\section{Zero and $\pi$ edge modes of the kicked Ising chain: a wrong average}

An open chain of $L$ aluminium transmon qubits, modelled as two-level systems with Pauli operators $X_j,Y_j,Z_j$, is driven by ideal gates. One period is $U=U_ZU_X$, with
\begin{equation}
U_Z=\exp\Bigl(-i\sum_{j=1}^{L-1}J_jZ_jZ_{j+1}\Bigr),\qquad
U_X=\exp\Bigl(-ih\sum_{j=1}^{L}X_j\Bigr).
\end{equation}
Angles are in radians, and none is a multiple of $\pi/2$. We assume a model in which $h=0.3$ and each $J_j$ independently equals $J_A=0.05$ or $J_B=0.75$ with equal probability.

The Majorana operators $a_j=(\prod_{k<j}X_k)Z_j$ and $b_j=(\prod_{k<j}X_k)Y_j$ obey $X_j=ia_jb_j$ and $Z_jZ_{j+1}=ib_ja_{j+1}$. Each gate layer therefore rotates pairs of them:
\begin{equation}
\begin{aligned}
U_X^\dagger(a_j+ib_j)U_X&=e^{-2ih}(a_j+ib_j),\\
U_Z^\dagger(b_j+ia_{j+1})U_Z&=e^{-2iJ_j}(b_j+ia_{j+1}),
\end{aligned}
\end{equation}
while $U_Z$ commutes with $a_1$ and $b_L$.

A left edge mode is an operator $\Gamma=\sum_j(\alpha_ja_j+\beta_jb_j)$ with real, square-summable coefficients that satisfies $U^\dagger\Gamma U=\sigma\Gamma$ for $L\to\infty$. It is a zero mode for $\sigma=+1$ and a $\pi$ mode for $\sigma=-1$. Comparing coefficients in $U_Z^\dagger\Gamma U_Z=\sigma U_X\Gamma U_X^\dagger$ gives the boundary condition
\begin{equation}\label{eq:edge}
\alpha_1=\sigma(\alpha_1\cos2h+\beta_1\sin2h)
\end{equation}
and the bond equations
\begin{equation}\label{eq:bond}
\begin{aligned}
\beta_j\cos2J_j-\alpha_{j+1}\sin2J_j&=\sigma(\beta_j\cos2h-\alpha_j\sin2h),\\
\beta_j\sin2J_j+\alpha_{j+1}\cos2J_j&=\sigma(\alpha_{j+1}\cos2h+\beta_{j+1}\sin2h).
\end{aligned}
\end{equation}

\subsection*{A wrong attempt}

The following argument is wrong. A mode spreads over several bonds, so let it feel their mean angle:
\begin{equation}\label{eq:slip}
J_j\;\longrightarrow\;\bar J=\tfrac12(J_A+J_B)=0.400\qquad\text{(wrong)}.
\end{equation}
For $\sigma=+1$, Eqs.~\eqref{eq:edge} and \eqref{eq:bond} are then solved by $(\alpha_j,\beta_j)=(\tan h/\tan\bar J)^{j-1}(\cos h,\sin h)$. The amplitude decays over a length $\tilde\xi$ given by
\begin{equation}\label{eq:wrong}
1/\tilde\xi=\ln|\tan\bar J|-\ln|\tan h|=0.312\qquad\text{(wrong)}.
\end{equation}
This is positive, so the attempt predicts a zero mode with $\tilde\xi=3.20$ sites.

\subsection*{The symptom}

Adding $\pi$ to one $J_j$ multiplies $U$ by $-1$ and leaves $U^\dagger\Gamma U$ unchanged. Yet replacing $J_B$ by $J_B+\pi$ shifts $\bar J$ by $\pi/2$, and Eq.~\eqref{eq:wrong} then gives 0.492 sites instead of 3.20. The attempt assigns two decay lengths to the same dynamics.

A finite chain shows the failure numerically. Conjugation by $U$ acts on the coefficients as an orthogonal $2L\times2L$ matrix $O$. Let $\delta$ be the distance from $1$ to its nearest eigenvalue; since $O$ is normal, $\delta\le\|(O-1)w\|/\|w\|$ for any nonzero vector $w$. The attempted mode has norm at least one and satisfies every equation except that for $b_L$, which it misses by $2\beta_L$. For $L=21$ and the alternating bonds $J_A,J_B,J_A,\dots$, whose mean is also $\bar J$, the attempt thus demands
\begin{equation}
\delta\le2|\sin h|\,e^{-(L-1)/\tilde\xi}=0.00114.
\end{equation}
Diagonalisation with the actual bonds gives $\delta=0.0930$, which is 81 times this bound.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:slip}. Each bond multiplies the amplitude by a factor that is nonlinear in $J_j$. The logarithms of these factors add along the chain, so they are the quantities to average.

\subsection*{The mended derivation}

Solving Eq.~\eqref{eq:bond} bond by bond gives $(\alpha_{j+1},\beta_{j+1})^{\mathsf T}=T_j(\alpha_j,\beta_j)^{\mathsf T}$, with the transfer matrix
\begin{equation}
T_j=\frac1{\sin2J_j}
\begin{pmatrix}
\sigma\sin2h&d_j\\
d_j&\sigma(\sin^22J_j+d_j^2)/\sin2h
\end{pmatrix},
\end{equation}
where $d_j=\cos2J_j-\sigma\cos2h$. Up to a factor, Eq.~\eqref{eq:edge} fixes the starting vector as $v_+=(\cos h,\sin h)^{\mathsf T}$ or $v_-=(\sin h,-\cos h)^{\mathsf T}$. Multiplication shows that $v_\sigma$ is an eigenvector of every $T_j$ of the same $\sigma$:
\begin{equation}
T_jv_+=\frac{\tan h}{\tan J_j}\,v_+,\qquad
T_jv_-=-\frac{\cot h}{\tan J_j}\,v_-.
\end{equation}
Hence $(\alpha_j,\beta_j)^{\mathsf T}=c_jv_\sigma$, with
\begin{equation}
\ln\Bigl|\frac{c_n}{c_1}\Bigr|=-\sum_{j=1}^{n-1}\bigl(\ln|\tan J_j|-\sigma\ln|\tan h|\bigr).
\end{equation}
For independent, identically distributed angles with a finite mean $\ell=\langle\ln|\tan J_j|\rangle$, the strong law of large numbers gives $|c_n/c_1|=\exp[-\kappa_\sigma n+o(n)]$ with probability one, where
\begin{equation}\label{eq:right}
\kappa_+=\ell-\ln|\tan h|,\qquad
\kappa_-=\ell-\ln|\cot h|.
\end{equation}
A zero mode exists if $\kappa_+>0$ and a $\pi$ mode if $\kappa_->0$, with amplitude decay length $\xi_\sigma=1/\kappa_\sigma$ in sites. If $\kappa_\sigma<0$, the solution selected by the boundary grows and that mode is absent. With $g=\ln|\tan h|$, the lines $\ell=\pm g$ separate four phases:
\begin{equation}
\begin{array}{ll}
\ell<-|g|:&\text{neither mode},\\
g<-|\ell|:&\text{a zero mode and no $\pi$ mode},\\
g>|\ell|:&\text{a $\pi$ mode and no zero mode},\\
\ell>|g|:&\text{both modes}.
\end{array}
\end{equation}
Equation~\eqref{eq:right} is invariant under $J_j\to J_j+\pi$, which removes the first symptom.

\subsection*{The size of the error}

The model chain has $\ell=\tfrac12\ln(\tan J_A\tan J_B)=-1.53$, whereas the attempt used $\ln\tan\bar J=-0.861$. At $h=0.3$ the correct rates are $\kappa_+=-0.360$ and $\kappa_-=-2.71$. Both are negative: the predicted zero mode does not exist. In the alternating chain of 21 qubits, $|c_L/c_1|$ is 1330 rather than 0.00193, which accounts for the second symptom.

The uniform chain with the same rates has the angle $J_{\mathrm{eff}}=\arctan e^{\ell}=0.213$. For $0<h<\pi/2$, the zero mode requires $h<J_{\mathrm{eff}}$ and the $\pi$ mode $h>\pi/2-J_{\mathrm{eff}}$, boundaries aside. Using $\bar J$ makes each window too wide by a factor of 1.88. At an assumed kick $h=0.15$, inside the true window, the zero mode has $\xi_+=2.80$ sites, against $\tilde\xi=0.972$. The replacement $h\to\pi/2-h$ interchanges $\kappa_+$ and $\kappa_-$, so the same error affects the $\pi$ mode at $h=1.42$.

For which kicks does the wrong average predict a mode that does not exist? The plot shows the rates $\kappa_\pm$ against $h$ for $J_A=0.05$ and $J_B=0.75$, together with those obtained from $\bar J$, which lie higher by 0.672 per site at every $h$. A mode exists only where its rate is positive, so the attempt gives a spurious zero mode between $h=J_{\mathrm{eff}}=0.213$ and $h=\bar J=0.400$, and a spurious $\pi$ mode in the mirror interval from 1.17 to 1.36.

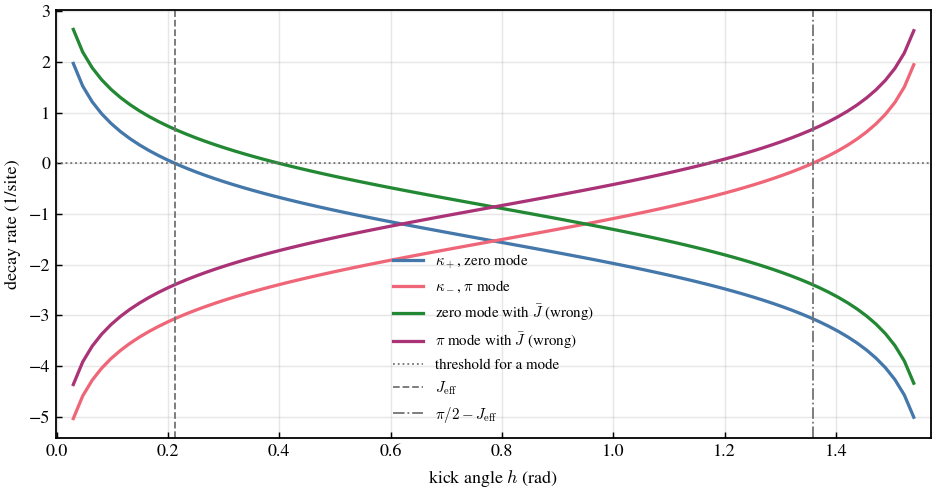

The sign of the error follows from
\begin{equation}
\frac{d^2}{dJ^2}\ln\tan J=-\frac{4\cos2J}{\sin^22J}.
\end{equation}
By Jensen's inequality, averaging $J$ overestimates both rates for disorder confined to $0<J<\pi/4$, as in this model, and underestimates them for disorder confined to $\pi/4<J<\pi/2$.